Dear colleague,

One integral over the negative part of a central potential limits the number of bound states that the potential can hold at each angular momentum. This is Bargmann's bound. I derive it for you below, prove that its constant cannot be lowered, and then apply it to hydrogen in a Debye plasma, where it turns a temperature and a density into a ceiling on the number of levels.

\paragraph{Premises and conventions.}
Take one nonrelativistic particle of mass $m$ in three dimensions; for two bodies, $m$ is the reduced mass and $r$ is their separation. Spin is left out. The potential energy $V(r)$ is real, local, independent of time and spherically symmetric, and the zero of energy is that of the free particle at rest. I write
\begin{equation}
U(r)=\frac{2m}{\hbar^2}V(r),\qquad U_-(r)=\max\{-U(r),0\}.
\label{eq:U}
\end{equation}
Thus $U_-$ is nonnegative, it vanishes wherever $V$ is positive, and $U\ge -U_-$ at every radius. I assume that $U$ is piecewise continuous for $r>0$ and that $\int_0^\infty r|U|\,dr$ is finite. The integral
\begin{equation}
I=\int_0^\infty r\,U_-(r)\,dr
\label{eq:I}
\end{equation}
is then finite too. It is a pure number, because $U$ has the dimension of an inverse length squared.

Write the wave function as $u(r)/r$ times a spherical harmonic of degree $l=0,1,2,\dots$ At a negative energy $E=-\hbar^2\kappa^2/(2m)$ the Schr\"odinger equation becomes
\begin{equation}
-u''+\frac{l(l+1)}{r^2}\,u+U u=-\kappa^2u,\qquad u(0)=0.
\label{eq:radial}
\end{equation}
Its coefficients are real, so I take all functions real. The argument rests on two symmetric bilinear forms,
\begin{equation}
K[f,g]=\int_0^\infty\left(f'g'+\frac{l(l+1)}{r^2}\,fg\right)dr
\label{eq:K}
\end{equation}
and
\begin{equation}
Q[f,g]=K[f,g]+\int_0^\infty Ufg\,dr .
\label{eq:Q}
\end{equation}
For a normalised radial function $f$, the numbers $K[f,f]$ and $Q[f,f]$ are $2m/\hbar^2$ times the mean kinetic energy and the mean total energy. The centrifugal term is counted as kinetic energy.

Call $f$ \emph{admissible} if it is the integral of its derivative, vanishes at the origin and has finite $K[f,f]$. An admissible function need not be square integrable. The Cauchy--Schwarz inequality gives
\begin{equation}
f(r)^2=\left(\int_0^r f'\,dr'\right)^2\le r\int_0^r f'^2\,dr'\le r\,K[f,f].
\label{eq:growth}
\end{equation}
Three facts follow. An admissible function is bounded by a constant times $\sqrt r$. The potential term in \eqref{eq:Q} converges, by the assumption on $U$. Finally, $K[f,f]=0$ forces $f=0$, so that $K$ is an inner product on the admissible functions.

By a \emph{bound state} I mean a nonzero, square-integrable, admissible function $u$ such that, for some $\kappa>0$,
\begin{equation}
Q[v,u]=-\kappa^2\int_0^\infty vu\,dr
\label{eq:weak}
\end{equation}
for every square-integrable admissible $v$. This is \eqref{eq:radial} multiplied by $v$ and integrated by parts, and it fixes the radial Hamiltonian as the self-adjoint operator that belongs to the form $Q$. Let $N_l$ be the number of linearly independent bound states at the given $l$. Each radial function counts once: the $2l+1$ orientations are not included in $N_l$, and neither is a solution at zero energy. I shall prove that, for $I>0$,
\begin{equation}
N_l<\frac{I}{2l+1}=\frac{1}{2l+1}\int_0^\infty r\,U_-(r)\,dr ,
\label{eq:bargmann}
\end{equation}
and that there is no bound state for $I=0$.

\paragraph{First step: each bound state needs a unit of attraction.}
Suppose that there are at least $n\ge1$ independent bound states $u_1,\dots,u_n$, with decay constants $\kappa_1,\dots,\kappa_n$. I do not assume that $N_l$ is finite. Using \eqref{eq:weak} for $u_i$ and for $u_j$, and subtracting, you find from the symmetry of $Q$ that
\begin{equation}
(\kappa_i^2-\kappa_j^2)\int_0^\infty u_iu_j\,dr=0 .
\end{equation}
States of different energy are therefore orthogonal. Any states of equal energy can be made orthogonal by forming linear combinations, so we may take the $u_i$ orthonormal in the ordinary sense. For a combination $f=\sum_i c_iu_i$ whose coefficients are not all zero, \eqref{eq:weak} then gives
\begin{equation}
Q[f,f]=-\sum_{i=1}^n\kappa_i^2c_i^2<0 .
\label{eq:negative}
\end{equation}
In words, $Q$ is negative definite on the $n$-dimensional space spanned by the bound states. Since $U\ge-U_-$, dropping the positive part of the potential cannot raise $Q[f,f]$, and every nonzero $f$ in this space obeys
\begin{equation}
K[f,f]<\int_0^\infty U_-f^2\,dr .
\label{eq:attraction}
\end{equation}

Because $K$ is an inner product, the Gram--Schmidt procedure supplies a second basis $\phi_1,\dots,\phi_n$ of the same space, orthonormal with respect to $K$:
\begin{equation}
K[\phi_i,\phi_j]=\delta_{ij}.
\label{eq:ortho}
\end{equation}
The $\phi_i$ need not be eigenfunctions. They are nonzero combinations of bound states, and that is all that \eqref{eq:attraction} requires. For each of them it says that $\int U_-\phi_i^2\,dr$ exceeds one. Adding the $n$ inequalities gives
\begin{equation}
n<\int_0^\infty U_-(r)\sum_{i=1}^n\phi_i(r)^2\,dr .
\label{eq:count}
\end{equation}
It remains to bound the sum under the integral by a function that depends neither on the potential nor on $n$.

\paragraph{Second step: the value at a point is an inner product.}
The free radial equation at zero energy, $-g''+l(l+1)g/r^2=0$, has the solutions $r^{l+1}$ and $r^{-l}$, since the exponents $p=l+1$ and $p=-l$ both satisfy $p(p-1)=l(l+1)$. Choose a radius $s>0$ and join the two solutions continuously there:
\begin{equation}
g_s(r)=\frac{1}{2l+1}\times
\begin{cases}
r^{l+1}s^{-l}, & r\le s,\\
s^{l+1}r^{-l}, & r\ge s.
\end{cases}
\label{eq:g}
\end{equation}
The slopes just inside and just outside the joint are
\begin{equation}
g_s'(s^-)=\frac{l+1}{2l+1},\qquad g_s'(s^+)=-\frac{l}{2l+1}.
\label{eq:slopes}
\end{equation}
The slope thus drops by one at $r=s$. The factor $1/(2l+1)$ in \eqref{eq:g} was chosen to produce this unit drop, and it will become the constant of the bound.

To see that $g_s$ is admissible, split the integral \eqref{eq:K} at $s$. The inner and outer parts are
\begin{equation}
\frac{(l+1)^2+l(l+1)}{(2l+1)^2}\,s^{-2l}\int_0^s r^{2l}\,dr=\frac{(l+1)\,s}{(2l+1)^2}
\end{equation}
and
\begin{equation}
\frac{l^2+l(l+1)}{(2l+1)^2}\,s^{2l+2}\int_s^\infty r^{-2l-2}\,dr=\frac{l\,s}{(2l+1)^2}.
\end{equation}
Both are finite, and their sum is
\begin{equation}
K[g_s,g_s]=\frac{s}{2l+1}.
\label{eq:norm}
\end{equation}
For $l=0$ the function $g_s$ is constant beyond $s$ and is not square integrable, which is why I did not build square integrability into the definition of admissible functions.

Now let $f$ be any admissible function. Take $0<\eta<s<R$ and integrate the term $g_s'f'$ by parts, separately on $(\eta,s)$ and on $(s,R)$. On each interval $g_s$ solves the free equation, so the remaining integrals cancel the centrifugal term and leave the boundary terms:
\begin{equation}
\begin{split}
\int_\eta^R\left(g_s'f'+\frac{l(l+1)}{r^2}\,g_sf\right)dr
={}&\bigl[g_s'(s^-)-g_s'(s^+)\bigr]f(s)\\
&+g_s'(R)f(R)-g_s'(\eta)f(\eta).
\end{split}
\end{equation}
The square bracket equals one by \eqref{eq:slopes}. By \eqref{eq:growth} and \eqref{eq:g}, the term at $\eta$ is bounded in magnitude by a constant times $\eta^{l+1/2}$, and it vanishes as $\eta\to0$. The term at $R$ is bounded by a constant times $l\,R^{-l-1/2}$, and it vanishes as $R\to\infty$. Hence
\begin{equation}
K[g_s,f]=f(s).
\label{eq:reproduce}
\end{equation}
Taking the inner product with $g_s$ reads off the value of a function at the radius $s$. With $f=g_s$ you recover \eqref{eq:norm}, because $g_s(s)=s/(2l+1)$.

\paragraph{Third step: the bound.}
Project $g_s$ on the space of the bound states, using the inner product $K$. By \eqref{eq:reproduce} its component along $\phi_i$ is $\phi_i(s)$, so the projection is
\begin{equation}
p_s(r)=\sum_{i=1}^n\phi_i(s)\,\phi_i(r).
\end{equation}
Equation \eqref{eq:reproduce} gives $K[g_s,p_s]=\sum_i\phi_i(s)^2$, and \eqref{eq:ortho} gives the same value for $K[p_s,p_s]$. The remainder $g_s-p_s$ is admissible, and its squared norm cannot be negative. Expanding that norm and using \eqref{eq:norm}, we get
\begin{equation}
0\le K[g_s-p_s,\,g_s-p_s]=\frac{s}{2l+1}-\sum_{i=1}^n\phi_i(s)^2 .
\label{eq:bessel}
\end{equation}
This is Bessel's inequality for the inner product $K$. It holds at every radius $s$, however many functions enter the sum, and it becomes an equality when $g_s$ lies in their span.

Multiply \eqref{eq:bessel} by the nonnegative function $U_-(s)$, integrate over $s$, and combine the result with \eqref{eq:count}:
\begin{equation}
n<\int_0^\infty U_-(s)\sum_{i=1}^n\phi_i(s)^2\,ds\le\frac{1}{2l+1}\int_0^\infty s\,U_-(s)\,ds=\frac{I}{2l+1}.
\label{eq:chain}
\end{equation}
The right-hand side is finite and independent of $n$, so $N_l$ is finite. If $N_l\ge1$, put $n=N_l$ and you have \eqref{eq:bargmann}, with a strict inequality because \eqref{eq:count} is strict. If $N_l=0$ and $I>0$, then \eqref{eq:bargmann} holds as it stands. If $I=0$, the chain \eqref{eq:chain} is contradictory for every $n\ge1$, so there is no bound state. This completes the proof for every potential that meets the premises, whatever its strength.

\paragraph{What the bound implies.}
Since $N_l$ is an integer and the inequality is strict, for $I>0$ we have
\begin{equation}
N_l\le B_l,\qquad B_l=\left\lceil\frac{I}{2l+1}\right\rceil-1 ,
\label{eq:ceiling}
\end{equation}
where $\lceil z\rceil$ is the smallest integer not below $z$. In particular, no state is bound at an angular momentum with $2l+1\ge I$, and a potential with $I\le1$ binds nothing at all. You can also read the inequality backwards: if you identify $n$ levels of angular momentum $l$, any potential that meets the premises and reproduces them must have $I>n(2l+1)$.

Let $N$ be the total number of bound states, now with the orientations included. The number of values of $l$ with $2l+1<I$ is less than $(I+1)/2$. Each of them contributes $(2l+1)N_l$ states, which is less than $I$. For $I>0$, therefore,
\begin{equation}
N=\sum_l(2l+1)N_l\le\sum_l(2l+1)B_l<\frac{I(I+1)}{2}.
\label{eq:total}
\end{equation}

To prove that states are present, I shall use the Rayleigh--Ritz principle in the following form: if $Q$ is negative definite on an $n$-dimensional space of square-integrable admissible functions, then $N_l\ge n$. The principle requires the spectrum below zero to consist of isolated eigenvalues of finite multiplicity, and our proof supplies this condition. From \eqref{eq:attraction} onwards it used no property of the space beyond the negativity of $Q$. Every space on which $Q$ is negative definite thus obeys \eqref{eq:chain}, and so the spectral subspace of negative energies has finite dimension.

\paragraph{The constant cannot be lowered.}
The condition for equality in \eqref{eq:bessel} tells us how to approach the bound: concentrate the attraction at a few radii, and use the functions $g_s$ of those radii as trial functions. I first do this with delta shells, which enter $Q$ through the values of the functions at the shells, and afterwards replace the shells by wells that meet the premises.

A single shell, $U=-\lambda\,\delta(r-s)$ with $\lambda>0$, has $I=\lambda s$. From \eqref{eq:norm} and the value of $g_s(s)$,
\begin{equation}
Q[g_s,g_s]=\frac{s}{2l+1}-\lambda\left(\frac{s}{2l+1}\right)^2=\frac{s}{2l+1}\left(1-\frac{I}{2l+1}\right).
\end{equation}
This is negative as soon as $I$ exceeds $2l+1$, which is the very value up to which \eqref{eq:bargmann} forbids a bound state.

For $n$ states, choose $\varepsilon>0$ and take $n$ shells whose radii form a geometric progression of ratio $\rho>1$, each with a strength $1+\varepsilon$ times that threshold:
\begin{equation}
U=-\sum_{j=1}^n\lambda_j\,\delta(r-s_j),\qquad s_j=s_1\rho^{\,j-1},\qquad \lambda_j=\frac{(1+\varepsilon)(2l+1)}{s_j}.
\end{equation}
Every shell contributes the same amount to \eqref{eq:I}, so that
\begin{equation}
I=n(2l+1)(1+\varepsilon).
\label{eq:Ishell}
\end{equation}
As trial functions take $h_j=\sqrt{(2l+1)/s_j}\;g_{s_j}$. By \eqref{eq:reproduce} and \eqref{eq:g}, their inner products form the symmetric matrix
\begin{equation}
M_{jk}=K[h_j,h_k]=\frac{(2l+1)\,g_{s_j}(s_k)}{\sqrt{s_js_k}}=q^{|j-k|},\qquad q=\rho^{-(l+1/2)} .
\end{equation}
For $f=\sum_jc_jh_j$, with the coefficients collected in a column $c$, the kinetic form is $K[f,f]=c^{\mathsf T}Mc$. The value of $f$ at the $k$th shell follows from \eqref{eq:reproduce} once more:
\begin{equation}
f(s_k)=K[g_{s_k},f]=\sqrt{\frac{s_k}{2l+1}}\;(Mc)_k .
\end{equation}
That shell therefore contributes $-\lambda_kf(s_k)^2=-(1+\varepsilon)(Mc)_k^2$ to $Q$, and the sum over the shells gives
\begin{equation}
Q[f,f]=c^{\mathsf T}\bigl[M-(1+\varepsilon)M^2\bigr]c .
\label{eq:Qshell}
\end{equation}
If $\mu$ is an eigenvalue of $M$, the corresponding eigenvalue of the matrix in brackets is $\mu[1-(1+\varepsilon)\mu]$. The form is thus negative definite if every $\mu$ exceeds $1/(1+\varepsilon)$.

The diagonal elements of $M$ equal one. The off-diagonal elements in any row are positive and add up to less than $2(q+q^2+\cdots)=2q/(1-q)$. By Gershgorin's theorem, every eigenvalue lies no farther from some diagonal element than the sum of the magnitudes of the other elements in that row. Hence
\begin{equation}
\mu\ge1-\frac{2q}{1-q}>\frac{1}{1+\varepsilon}\qquad\text{if}\qquad q<\frac{\varepsilon}{2+3\varepsilon}.
\end{equation}
For any $\varepsilon$, a sufficiently large ratio $\rho$ meets this condition. Then $M$ is positive definite, so that the $h_j$ are linearly independent, and $Q$ is negative definite on their span.

Two adjustments bring this construction within the premises. First, replace each shell by a square well of width $w$ and depth $\lambda_j/w$, centred on $s_j$, with $w$ so small that the wells neither overlap nor reach the origin. The mean of $r$ over each well is $s_j$, so \eqref{eq:Ishell} is unchanged. In the matrix $Q[h_j,h_k]$, the values of $h_jh_k$ at the shells are replaced by averages over the wells. These tend to the former values as $w\to0$, because the $h_j$ are continuous.

Second, the trial functions must be square integrable. For $l\ge1$ they are, since they fall as $r^{-l}$. For $l=0$ they are constant beyond the outermost shell. In that case choose $R$ outside all the wells and let each function fall linearly to zero between $R$ and $2R$. This leaves the potential term unchanged and adds $h_j(R)h_k(R)/R$ to $K[h_j,h_k]$, an amount that tends to zero as $R\to\infty$.

The eigenvalues of a finite symmetric matrix depend continuously on its elements. The matrix of $Q$ therefore stays negative definite for small enough $w$ and large enough $R$, and the Rayleigh--Ritz principle gives $N_l\ge n$. If also $\varepsilon<1/n$, then \eqref{eq:bargmann} and \eqref{eq:Ishell} give $N_l<n+1$. We have thus built a piecewise continuous potential with
\begin{equation}
N_l=n,\qquad \frac{(2l+1)N_l}{I}=\frac{1}{1+\varepsilon}.
\end{equation}
The ratio comes as close to one as you wish. For no $l$ and no number of states $n\ge1$ can the constant $1/(2l+1)$ be replaced by a smaller one.

\paragraph{Hydrogen with Debye screening.}
I use SI units, with $e>0$ the elementary charge, and define the plasma model as follows. A proton sits at the origin, and the other ions form a uniform neutralising background. The plasma electrons, of mean density $n_e$ and temperature $T$, follow a Boltzmann distribution linearised in the electrostatic potential $\Phi$, so that their density is $n_e[1+e\Phi/(k_BT)]$. The net charge density away from the origin is then $-n_ee^2\Phi/(k_BT)$, and Poisson's equation reads
\begin{equation}
\frac1r\,\frac{d^2(r\Phi)}{dr^2}=\frac{\Phi}{D^2},\qquad D=\sqrt{\frac{\varepsilon_0k_BT}{n_ee^2}} .
\label{eq:debye}
\end{equation}
The solution that vanishes at infinity and has the Coulomb singularity of the proton is $\Phi=e\exp(-r/D)/(4\pi\varepsilon_0r)$. The atom of the model is one electron in the static potential energy $V=-e\Phi$, taken to hold at all radii, with the reduced mass $m=m_em_p/(m_e+m_p)$ of electron and proton. Then
\begin{equation}
U_-(r)=-U(r)=\frac{2}{ar}\exp(-r/D),\qquad a=\frac{4\pi\varepsilon_0\hbar^2}{me^2},
\end{equation}
where $a$ is the Bohr radius for the reduced mass. The weight $r$ in \eqref{eq:I} cancels the Coulomb singularity, and the screening makes the integral converge at large distance. The premises are met, and
\begin{equation}
I=\frac2a\int_0^\infty\exp(-r/D)\,dr=2x,\qquad N_l<\frac{2x}{2l+1},\qquad x=\frac Da .
\label{eq:yukawa}
\end{equation}
For every finite screening length the atom thus has finitely many bound states, fewer than $x(2x+1)$ by \eqref{eq:total}. It has none of angular momentum $l$ when $x\le l+\frac12$, and none at all when $D\le a/2$.

To give you a limit from the other side as well, put $t=r/D$ and $f(r)=F(t)$. The energy form becomes
\begin{equation}
D\,Q[f,f]=\int_0^\infty\left[\left(\frac{dF}{dt}\right)^2+\frac{l(l+1)}{t^2}F^2-2x\,\frac{\exp(-t)}{t}F^2\right]dt .
\label{eq:scaled}
\end{equation}
The plasma enters through the single number $x$, and for a fixed nonzero $F$ the integral decreases as $x$ grows. The bound states at one value of $x$ therefore serve as trial functions at any larger value, so $N_l$ cannot decrease with $x$. Define the threshold $x_l$ as the greatest lower bound of the values of $x$ for which $N_l\ge1$.

Take the trial functions $F_\beta=t^{l+1}\exp(-\beta t)$ with $\beta>0$, which are admissible and square integrable. With primes now denoting derivatives with respect to $t$, differentiation gives
\begin{equation}
-F_\gamma''+\frac{l(l+1)}{t^2}F_\gamma=\left(\frac{2(l+1)\gamma}{t}-\gamma^2\right)F_\gamma .
\end{equation}
Multiply by $F_\beta$, set $\sigma=\beta+\gamma$, and integrate with the help of $\int_0^\infty t^k\exp(-\sigma t)\,dt=k!/\sigma^{k+1}$. The boundary terms of the integration by parts vanish, so the kinetic part of the matrix element is
\begin{equation}
\frac{2(l+1)\gamma\,(2l+1)!}{\sigma^{2l+2}}-\frac{\gamma^2(2l+2)!}{\sigma^{2l+3}}=\frac{(2l+2)!\,\beta\gamma}{\sigma^{2l+3}} .
\end{equation}
The potential part follows from the same integral with $\sigma+1$ in place of $\sigma$. The matrix element of the form \eqref{eq:scaled} between $F_\beta$ and $F_\gamma$ is therefore
\begin{equation}
A(\beta,\gamma)=(2l+1)!\left[\frac{(2l+2)\,\beta\gamma}{(\beta+\gamma)^{2l+3}}-\frac{2x}{(\beta+\gamma+1)^{2l+2}}\right].
\label{eq:A}
\end{equation}
For a single function put $\gamma=\beta$ and $y=2\beta$. The condition $A(\beta,\beta)<0$ becomes
\begin{equation}
x>\frac{(l+1)(1+y)^{2l+2}}{4\,y^{2l+1}} .
\end{equation}
The logarithmic derivative of the right-hand side with respect to $y$ is $(y-2l-1)/[y(1+y)]$, which changes from negative to positive at $y=2l+1$. The minimum lies there, and I call its value $X_l$. A state is bound whenever $x>X_l$, and together with \eqref{eq:yukawa} this encloses the threshold:
\begin{equation}
l+\frac12\le x_l\le X_l,\qquad X_l=\frac{(l+1)(2l+2)^{2l+2}}{4\,(2l+1)^{2l+1}} .
\label{eq:bracket}
\end{equation}
Since $X_0=1$, the screening length at which the last $s$ level disappears lies between $a/2$ and $a$.

\paragraph{A numerical illustration.}
Suppose that your plasma is described by this model, with $k_BT$ = 20 eV and $n_e$ = 10 nm$^{-3}$. Equation \eqref{eq:debye} gives $D$ = 0.332 nm. With $a$ = 0.0529 nm we have $x$ = 6.28 and $I$ = 12.56. Because $I$ lies between 11 and 13, the bound excludes every angular momentum $l\ge6$, and \eqref{eq:ceiling} limits the number of levels at each smaller $l$.

On the other side, \eqref{eq:bracket} gives $X_1$ = 4.74 and $X_2$ = 11.2. Our $x$ exceeds $X_0$ and $X_1$, so an $s$ level and a $p$ level exist. It is less than $X_2$, so this test leaves the existence of a $d$ level open. To establish a second $s$ level, use the two functions with exponents 1 and 4 in \eqref{eq:A} at $l=0$. Their matrix elements are $A(1,1)$ = −1.15, $A(4,4)$ = −0.0925 and $A(1,4)$ = −0.285, and the determinant of the two-by-two matrix is 0.0249. The diagonal elements are negative and the determinant is positive. The matrix is therefore negative definite, and $N_0\ge2$. The limits from both sides are these:

\begin{center}
\begin{tabular}{cccc}
\hline
$l$ & $I/(2l+1)$ & $N_l$ at most & $N_l$ at least\\
\hline
0 & 12.56 & 12 & 2\\
1 & 4.19 & 4 & 1\\
2 & 2.51 & 2 & 0\\
3 & 1.79 & 1 & 0\\
4 & 1.40 & 1 & 0\\
5 & 1.14 & 1 & 0\\
6 & 0.97 & 0 & 0\\
\hline
\end{tabular}
\end{center}

If you shorten the screening length from this value, \eqref{eq:bracket} tells you that the model atom loses its last $p$ level at a $D$ between 0.0794 nm and 0.251 nm, and its last $s$ level between 0.0265 nm and 0.0529 nm. At the stated temperature and density, weighting each row of the table by $2l+1$ as in \eqref{eq:total}, you have at least 5 and at most 61 bound states, with orientations counted and spin left out.

The ceiling $B_l$ of \eqref{eq:ceiling}, with $I=2x$, is plotted against $x=D/a$ for $l=0$, 1 and 2. Each staircase stays at zero up to $x=l+\frac12$ and rises by one whenever $x$ passes a multiple of that value; a step shows where the bound first allows another level, which need not yet exist there. At the marked value $x$ = 6.28 of our plasma you can read off the upper limits 12, 4 and 2 of the table.

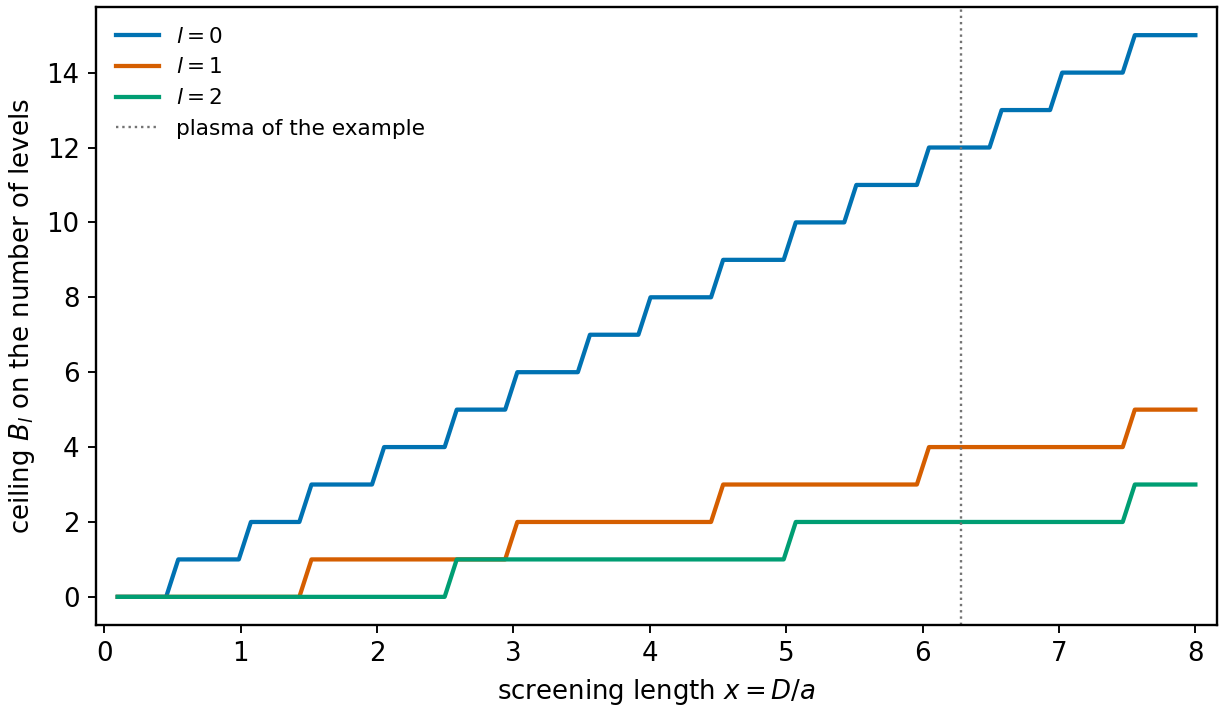

